UNIFORM WET SEED IN A BLIND VIA: COMMENTS ON THE DIFFUSION CEILING

The result under comment. A cylindrical blind via of diameter d and depth L is filled with stagnant electroless bath. If the metal film grows at the same speed v on the side wall and on the bottom, then in the steady state

v ≤ v_max = W D C0 / (2L²/d + L).

Here W is the film volume per mole of deposited metal, D the diffusion coefficient of the dissolved metal species, and C0 its concentration at the mouth.

Premises and conventions. The coordinate z runs from the mouth, z = 0, down to the bottom, z = L, and r is the distance from the axis. The dissolved metal moves by Fickian diffusion with constant D. Convection and electric migration are absent, and metal leaves the liquid through deposition on the solid surfaces alone. The film is thin enough for d and L to be treated as fixed. C(r,z,t) is the local concentration, and c(z,t) is its mean over the cross-section at depth z. The mouth condition is c(0,t) = C0. The flux j is counted positive when metal goes from the liquid into the film.

Comment 1. On turning a growth speed into a flux

In a time dt a surface element dA gains the film volume v dA dt. Each mole of deposited metal accounts for the volume W, so the element takes up v dA dt / W moles. The flux into the film is therefore

j = v / W.

Because W is defined per mole of metal, any volume that pores or co-deposited elements add to the film is contained in W. Uniform v with uniform W means uniform j, and this is the form in which the word "uniform" enters the derivation.

Comment 2. On the factor 4/d, and why a one-dimensional equation suffices

Consider the slice of liquid between z and z + Δz. Its volume is (πd²/4)Δz, and it touches the wall area πd Δz. The mean axial flux is −D ∂c/∂z, since averaging over a fixed cross-section commutes with differentiation along z. The balance of moles is

(πd²/4) Δz ∂c/∂t = (πd²/4) [D ∂c/∂z at z + Δz − D ∂c/∂z at z] − πd Δz j.

Division by (πd²/4)Δz and the limit Δz → 0 give

∂c/∂t = D ∂²c/∂z² − 4j/d.

The factor 4/d is the ratio of wall perimeter to cross-sectional area. No assumption about the radial shape of C was used, so the equation holds for the mean c even where C varies across the via.

Comment 3. On the bottom, which also consumes metal

The bottom disc grows at the speed v as well. The flux arriving there must equal j:

−D ∂c/∂z = j at z = L.

A condition of zero gradient at z = L would describe a bottom that receives no film. The single L in the denominator of the ceiling comes from this condition, as the next comment shows.

Comment 4. On the two integrations

In the steady state ∂c/∂t = 0, and the equation of Comment 2 becomes c″ = 4j/(Dd), with primes for derivatives along z. Integrating from z to L and using c′(L) = −j/D gives

c′(z) = −(j/D) [1 + 4(L − z)/d].

Integrating from 0 to z with c(0) = C0 gives

c(z) = C0 − (j/D) [z + (4/d)(Lz − z²/2)].

At the bottom the bracket equals L + (4/d)(L²/2), hence

c(L) = C0 − (j/D)(2L²/d + L).

The term 2L²/d is the cost of feeding the wall, and the term L is the cost of feeding the bottom disc through the full depth. The wall term carries L²/2 instead of L² because metal deposited at depth z has diffused over the distance z, and the mean of z over the wall is L/2.

A balance over the whole via confirms the gradient at the mouth. The inflow is −D c′(0) πd²/4 = j (πd²/4)(1 + 4L/d) = j (πd²/4 + πdL), which is the flux j times the total plated area.

Comment 5. On where the inequality comes from

The expression for c′(z) is negative at every depth, so c is lowest at the bottom. A concentration cannot be negative, and neither can its mean, so c(L) ≥ 0. With j = v/W this reads

C0 ≥ (v/(WD))(2L²/d + L),

which rearranges to v ≤ v_max.

A more detailed statement follows from the same line. Let f = c(L)/C0 be the fraction of the mouth concentration that remains at the bottom. Then

v = (1 − f) v_max.

The ceiling corresponds to f = 0. A bath that needs a certain fraction f at the bottom to keep plating at the required speed is held to the share 1 − f of the ceiling.

The concentration C0 belongs to the mouth. If the bulk of the bath has a concentration C_b ≥ C0, inserting C_b gives a bound that is still true, but it is weaker whenever C_b > C0.

Comment 6. On the radial variation that the mean conceals

The wall takes up metal, so C must fall with r at the wall. A steady field that satisfies every condition on the solid surfaces is

C(r,z) = c(z) + (j/D)(d/8 − r²/d),

with c(z) from Comment 4. Three checks establish this.

First, the radial part of the Laplacian turns r² into 4, so the Laplacian of C is c″ − 4j/(Dd) = 0. Second, the flux into the wall is −D ∂C/∂r = 2jr/d, which equals j at r = d/2. Third, the added term does not depend on z, so the flux into the bottom is −D c′(L) = j at every r.

The mean of r² over a disc of diameter d is d²/8. The added term therefore averages to zero, and the cross-sectional mean of C is c(z), including the value C0 at the mouth.

The lowest concentration in this field lies at the bottom rim, r = d/2 and z = L:

C_rim = C0 − (j/D)(2L²/d + L + d/8).

Requiring C_rim ≥ 0 gives v ≤ W D C0 / (2L²/d + L + d/8) for this field. This is stricter than v_max. The bound in terms of the mean remains true, and the field shows by how much the rim tightens it when the mouth has the matching parabolic profile.

Comment 7. On growth that is not uniform

The same ceiling limits the slowest point of any steady film. Let the wall flux j(z) depend on depth, and let j_b be the flux into the bottom. Then D c″ = 4j(z)/d and −D c′(L) = j_b. Multiply the first equation by z and integrate from 0 to L. Integration by parts gives

∫ z c″ dz = L c′(L) − c(L) + C0,

and therefore

D [C0 − c(L)] = j_b L + (4/d) ∫ z j(z) dz.

Let v_min be the smallest growth speed on the wall and the bottom. Each flux on the right is at least v_min/W, so the right side is at least (v_min/W)(L + 2L²/d). Hence

v_min ≤ (1 − f) v_max, with f = c(L)/C0 as before.

Depositing more metal near the mouth cannot raise the slowest speed above the ceiling.

First-order kinetics make the consequence concrete. Take the concentration as uniform across each section and let j = k c with a constant k. Then c″ = m²c with m² = 4k/(Dd), and the bottom condition is −D c′(L) = k c(L). Since k/(Dm) = md/4, the solution is

c(z) = c(L) {cosh[m(L − z)] + (md/4) sinh[m(L − z)]}.

Write a = L/d for the aspect ratio and u = mL. Setting z = 0 gives

f [cosh u + (u/(4a)) sinh u] = 1.

The bottom is the slowest point, because c falls with depth. Its speed is v_b = W k f C0, and with k = u²Dd/(4L²) this becomes

v_b / v_max = f u² [1/2 + 1/(4a)].

In this model f is also the ratio of bottom growth to mouth growth. A demand for f close to 1 thus restricts the speed directly, through v_b ≤ (1 − f) v_max.

The bottom speed v_b, in units of v_max, is plotted against f for first-order kinetics at the fixed aspect ratio a = 10, together with the bound 1 − f. Near f = 1 the two curves nearly coincide, so there the kinetics cost little beyond what the bound already demands. Towards small f they separate: the bound keeps rising to the ceiling, while the first-order speed passes through a maximum and then falls.

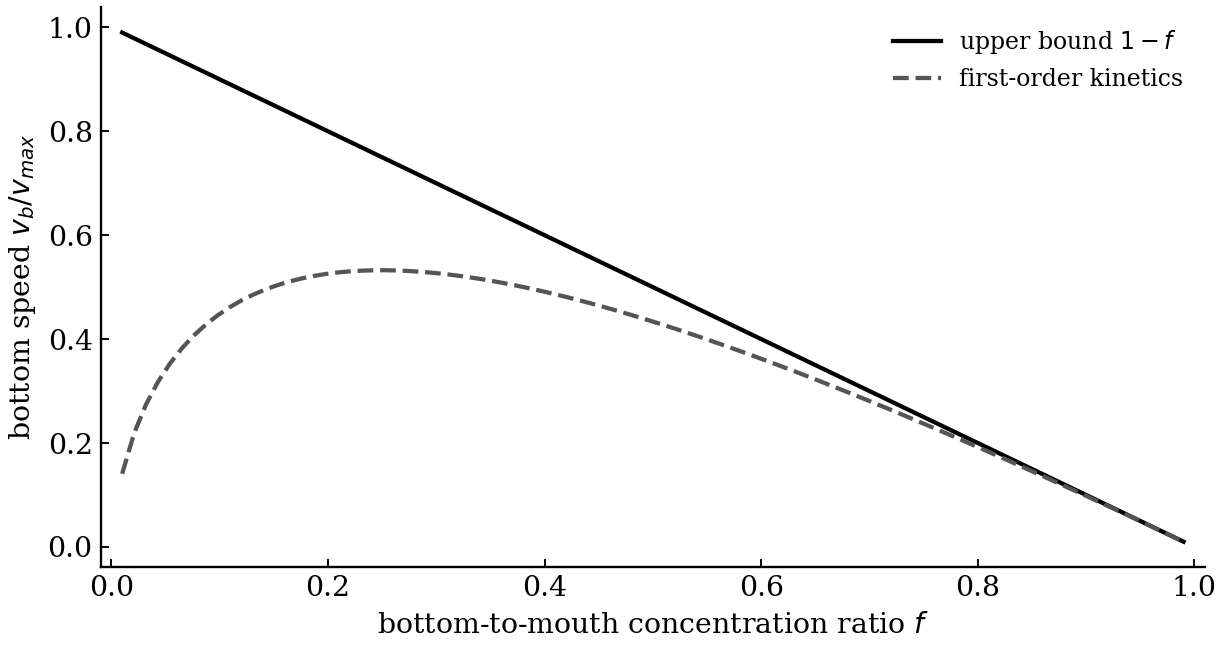

Comment 8. On the metal already in the via at the start

The steady state excludes the first moments, when the via still holds fresh bath. The moment method of Comment 7 covers them too. Let v(t) be uniform over the surface but free to vary in time, and let the initial concentration satisfy c(z,0) ≤ C0. Multiplying the equation of Comment 2 by z and integrating over the depth gives

d/dt ∫ z c dz = D [C0 − c(L,t)] − j(t)(2L²/d + L).

Now integrate over time from 0 to t. The time integral of j is h/W, where h is the film thickness grown so far:

(h/W)(2L²/d + L) = D ∫ [C0 − c(L,t′)] dt′ + ∫ z [c(z,0) − c(z,t)] dz.

The first term on the right is at most D C0 t, because c(L,t′) ≥ 0. The second is at most C0 L²/2, because c(z,0) ≤ C0 and c(z,t) ≥ 0. Division by the bracket on the left yields

h ≤ v_max [t + L²/(2D)].

The initial filling is worth at most a head start of L²/(2D) in time. A uniform film of thickness h therefore needs at least

t_min = h/v_max − L²/(2D).

Comment 9. On the second reagent

The reducing agent diffuses into the same via. Suppose ν moles of it are consumed at the surface per mole of deposited metal, and let D_R and C_R be its diffusion coefficient and mouth concentration. Its flux into the surface is νj, and Comments 2 to 5 apply with j replaced by νj. The result is

v ≤ W D_R C_R / [ν(2L²/d + L)].

Uniform growth has to obey both bounds, so the smaller one governs. The metal bound is the smaller when D C0 < D_R C_R/ν.

Comment 10. On scaling with via size

Insert L = a d into the ceiling:

v_max = W D C0 / [d a(2a + 1)].

At fixed aspect ratio a, and with W, D and C0 unchanged, the ceiling is inversely proportional to d. Shrinking both dimensions by a factor of 2 doubles the permitted speed.

The steady plating time gains more if the seed shrinks with the via. For a thickness h = ηd with fixed η,

h/v_max = η d² a(2a + 1)/(W D C0),

which is proportional to d².

Changing the depth alone follows another rule. Doubling L at fixed d multiplies the denominator 2L²/d + L by 2(4a + 1)/(2a + 1). This factor lies between 2 and 4 and approaches 4 for large a.

Comment 11. The ceiling in numbers: electroless ruthenium

Take a via with d = 4 µm and L = 40 µm, and a dilute ruthenium bath with C0 = 5 mol/m³ at the mouth. The model assumes a diffusion coefficient D = 5 × 10⁻¹⁰ m²/s for the dissolved ruthenium species and a film volume W = 8.5 cm³ per mole of ruthenium. The speeds and times below are those of this model.

The denominator. The wall term 2L²/d is 800 µm and the bottom term L is 40 µm. Their sum is 840 µm.

The ceiling.

v_max = W D C0 / (2L²/d + L) = 1.52 nm per minute.

The rim. The additional term d/8 of Comment 6 lowers this by 0.059 percent.

The shortest time. For a uniform seed of h = 50 nm, the quotient h/v_max is 32.9 minutes. The head start L²/(2D) is 1.60 s, which corresponds to at most 0.040 nm of film. The least plating time t_min is 32.9 minutes.

The fixed bore. At the end of this deposition the open diameter is d − 2h. With that diameter and the same L, the formula gives 1.48 nm per minute.

The price of concentration-dependent kinetics. Let growth be first order in concentration, and require the bottom to grow at 0.9 times the speed at the mouth. The condition of Comment 7 gives u = 0.456, and the bottom speed is 0.0982 v_max, or 0.149 nm per minute. At this steady speed the bottom reaches the thickness h after 335 minutes.

The smaller via. With both dimensions halved, to 2 µm and 20 µm, the ceiling becomes 3.04 nm per minute, twice the value for the original via.